# Where does the Brønsted–Evans–Polanyi slope come from in a crossing-parabola model?

**Question**

I am modelling the loss of hydrogen from adsorbed methyl groups on films of the contact metals Ni, Pd and Pt:

$$\mathrm{CH_3^* \rightarrow CH_2^* + H^*}$$

An asterisk marks an adsorbed species. I want to treat this step on different surfaces as one family of reactions, with one parabola for the reactant state and one for the product state. How does the activation energy $E_a$ depend on the reaction energy $\Delta E$? What fixes the slope $dE_a/d(\Delta E)$, and under which conditions does it lie between 0 and 1?

---

**Answer**

The slope is the fractional position of the crossing point on the way from reactant to product. For a reorganisation energy $L$ that is the same throughout the family,

$$E_a=\frac{(L+\Delta E)^2}{4L},\qquad \frac{dE_a}{d(\Delta E)}=\frac12+\frac{\Delta E}{2L},\qquad |\Delta E|<L .$$

The derivation follows, first along one coordinate and then for any number of coordinates.

## Premises and conventions

1. The reactant state ($\mathrm{CH_3^*}$) and the product state ($\mathrm{CH_2^*+H^*}$) each have a diabatic energy curve, meaning a curve that keeps its bonding character along the reaction coordinate $x$.
2. Both curves are parabolas with the same curvature $k>0$. Their minima lie at $x=0$ and $x=d>0$:

$$V_R(x)=\tfrac12kx^2,\qquad V_P(x)=\tfrac12k(x-d)^2+\Delta E .$$

3. $\Delta E$ is the energy of the product minimum minus that of the reactant minimum, so it is negative for an exothermic step. Vibrational zero-point energies are not included.
4. From one surface to the next, $\Delta E$ changes while $k$ and $d$ stay fixed.
5. $E_a$ is the height of the diabatic crossing above the reactant minimum. No lowering by electronic coupling between the two states is included.

The reorganisation energy is

$$L=\tfrac12kd^2 .$$

It is the energy of the product curve at the reactant geometry, measured from the product minimum: $V_P(0)-\Delta E=L$. By premise 4 it is constant within the family.

## Step 1: locate the crossing

Expand the product curve:

$$V_P(x)=\tfrac12kx^2-kdx+L+\Delta E .$$

Because the curvatures are equal, the quadratic terms cancel in the difference:

$$V_R(x)-V_P(x)=kdx-(L+\Delta E).$$

This is linear in $x$ and has a single zero, at

$$x^\ddagger=\frac{L+\Delta E}{kd}.$$

Divide by $d$ and use $kd^2=2L$. The fractional position of the crossing, called $\alpha$, is

$$\alpha\equiv\frac{x^\ddagger}{d}=\frac{L+\Delta E}{2L}=\frac12+\frac{\Delta E}{2L}.$$

The condition $0<\alpha<1$ is equivalent to $-L<\Delta E<L$. The restriction $|\Delta E|<L$ therefore says that the crossing lies between the two minima.

## Step 2: show that the crossing is the barrier

The system follows the lower of the two curves. The difference $V_R-V_P$ is negative for $x<x^\ddagger$ and positive for $x>x^\ddagger$, so the lower curve is $V_R$ before the crossing and $V_P$ after it.

For $|\Delta E|<L$, $V_R$ rises all the way from $0$ to $x^\ddagger$, and $V_P$ falls all the way from $x^\ddagger$ to $d$. The highest point between the minima is thus the crossing, and

$$E_a=V_R(x^\ddagger)=\tfrac12k(\alpha d)^2=L\alpha^2=\frac{(L+\Delta E)^2}{4L}.$$

## Step 3: differentiate

With $L$ fixed,

$$\frac{dE_a}{d(\Delta E)}=\frac{2(L+\Delta E)}{4L}=\frac12+\frac{\Delta E}{2L}=\alpha .$$

The geometry gives the same answer. Raising the product parabola by a small energy $\delta$ moves the crossing by $\delta/(kd)$. The reactant curve has gradient $kx^\ddagger$ there, so the crossing rises by $kx^\ddagger\,\delta/(kd)=\alpha\delta$ to first order in $\delta$.

Three consequences follow for $|\Delta E|<L$:

- The slope lies between 0 and 1. It equals $\tfrac12$ for $\Delta E=0$, is smaller for an exothermic step and larger for an endothermic one.
- The reverse barrier is $E_a-\Delta E=(L-\Delta E)^2/(4L)$, and its derivative with respect to $\Delta E$ is $\alpha-1$.
- The relation between $E_a$ and $\Delta E$ is a parabola. For two members 1 and 2 of the family, the slope of the straight line joining them is

$$\frac{E_{a,2}-E_{a,1}}{\Delta E_2-\Delta E_1}=\frac12+\frac{\Delta E_1+\Delta E_2}{4L},$$

which is the local slope at the mean of the two reaction energies.

## Step 4: allow many coordinates

Breaking a C–H bond on a surface can move the hydrogen atom, the carbon atom and metal atoms together. Let the vector $\mathbf q$ collect all displacements, and let both states share one symmetric, positive definite force-constant matrix $\mathbf K$:

$$V_R=\tfrac12\mathbf q^T\mathbf K\mathbf q,\qquad V_P=\tfrac12(\mathbf q-\mathbf d)^T\mathbf K(\mathbf q-\mathbf d)+\Delta E,\qquad L=\tfrac12\mathbf d^T\mathbf K\mathbf d .$$

Setting $V_R=V_P$ again cancels the quadratic terms. What remains is a plane of crossing points, the seam:

$$\mathbf d^T\mathbf K\mathbf q=L+\Delta E .$$

Write any point of the seam as $\mathbf q=\alpha\mathbf d+\mathbf u$, with the same $\alpha=(L+\Delta E)/(2L)$. Since $\alpha\,\mathbf d^T\mathbf K\mathbf d=2L\alpha=L+\Delta E$, the seam condition reduces to $\mathbf d^T\mathbf K\mathbf u=0$. The mixed term in the energy then vanishes:

$$V_R=\alpha^2L+\tfrac12\mathbf u^T\mathbf K\mathbf u .$$

The second term is positive unless $\mathbf u=0$. The lowest point of the seam is therefore $\mathbf q=\alpha\mathbf d$, with energy $\alpha^2L$.

For $|\Delta E|<L$, $V_R-V_P$ is negative at the reactant minimum and positive at the product minimum. Every continuous path between them must cross the seam, so none has a maximum below $\alpha^2L$. The straight path along $\mathbf d$ reaches this bound by Step 2. The formulas for $E_a$ and its slope hold unchanged.

## What if $L$ varies from surface to surface?

Then premise 4 is dropped and the chain rule adds a term. From $E_a=L/4+\Delta E/2+\Delta E^2/(4L)$,

$$\frac{\partial E_a}{\partial L}=\frac14-\frac{\Delta E^2}{4L^2}=\alpha(1-\alpha).$$

If $L$ is a differentiable function of $\Delta E$ along the family, the total slope is

$$\frac{dE_a}{d(\Delta E)}=\alpha+\alpha(1-\alpha)\frac{dL}{d(\Delta E)} .$$

The slope equals $\alpha$ when the last derivative is zero, which is what a common $L$ ensures.

## Numerical illustration: methyl on three model surfaces

Take three model metal surfaces A, B and C for the step $\mathrm{CH_3^*\rightarrow CH_2^*+H^*}$. All input values are assumed, and none is assigned to Ni, Pd or Pt; the results belong to the model.

The assumed common curvature is $k=$ 10 eV/Å², and the assumed distance between the minima is $d=$ 0.7 Å. These give

$$L=\tfrac12kd^2,$$

which is 2.45 eV. The step is assumed to release 0.2 eV on A and to take up 0.1 eV on B and 0.4 eV on C. All three values satisfy $|\Delta E|<L$.

| Surface | $\Delta E$ (eV) | $x^\ddagger$ (Å) | Local slope $\alpha$ | $E_a$ (eV) | Reverse barrier (eV) |
|---|---|---|---|---|---|
| A | −0.2 | 0.321 | 0.459 | 0.517 | 0.717 |
| B | 0.1 | 0.364 | 0.520 | 0.664 | 0.564 |
| C | 0.4 | 0.407 | 0.582 | 0.829 | 0.429 |

From A to C the reaction energy rises by 0.600 eV and the activation energy by 0.312 eV. The straight line joining these two members has the slope 0.520. This equals the local slope at B, because the reaction energy of B is the mean of those of A and C.

The activation energy curves upward with $\Delta E$, almost flat at the exothermic end and with a slope close to 1 at the endothermic end. Surfaces A, B and C lie so near $\Delta E=0$ that the tangent of slope $\tfrac12$ almost passes through them, although it departs clearly from the curve farther out. The plot shows $E_a$ against $\Delta E$ with $L$ held at 2.45 eV.

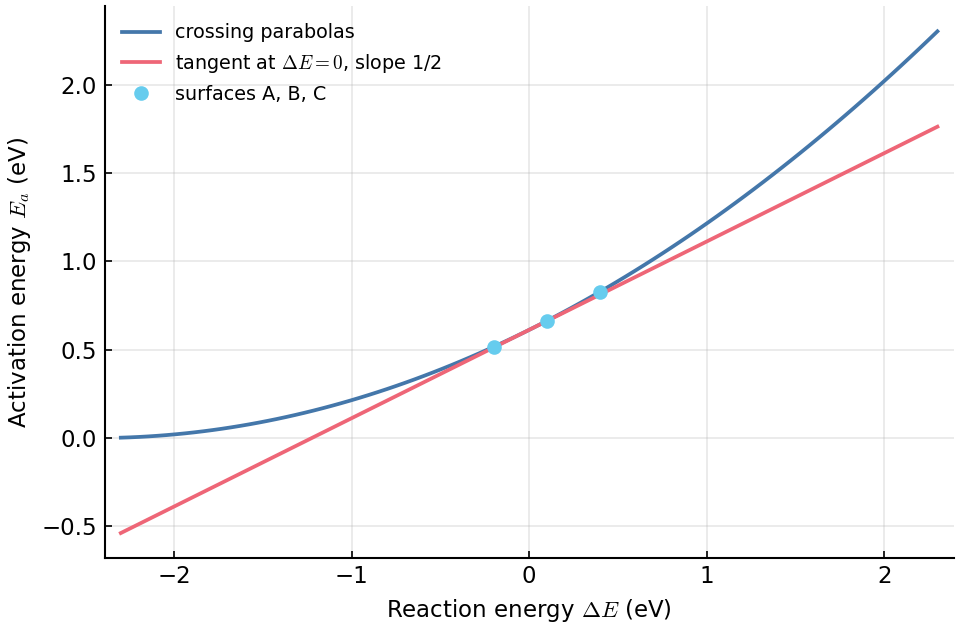

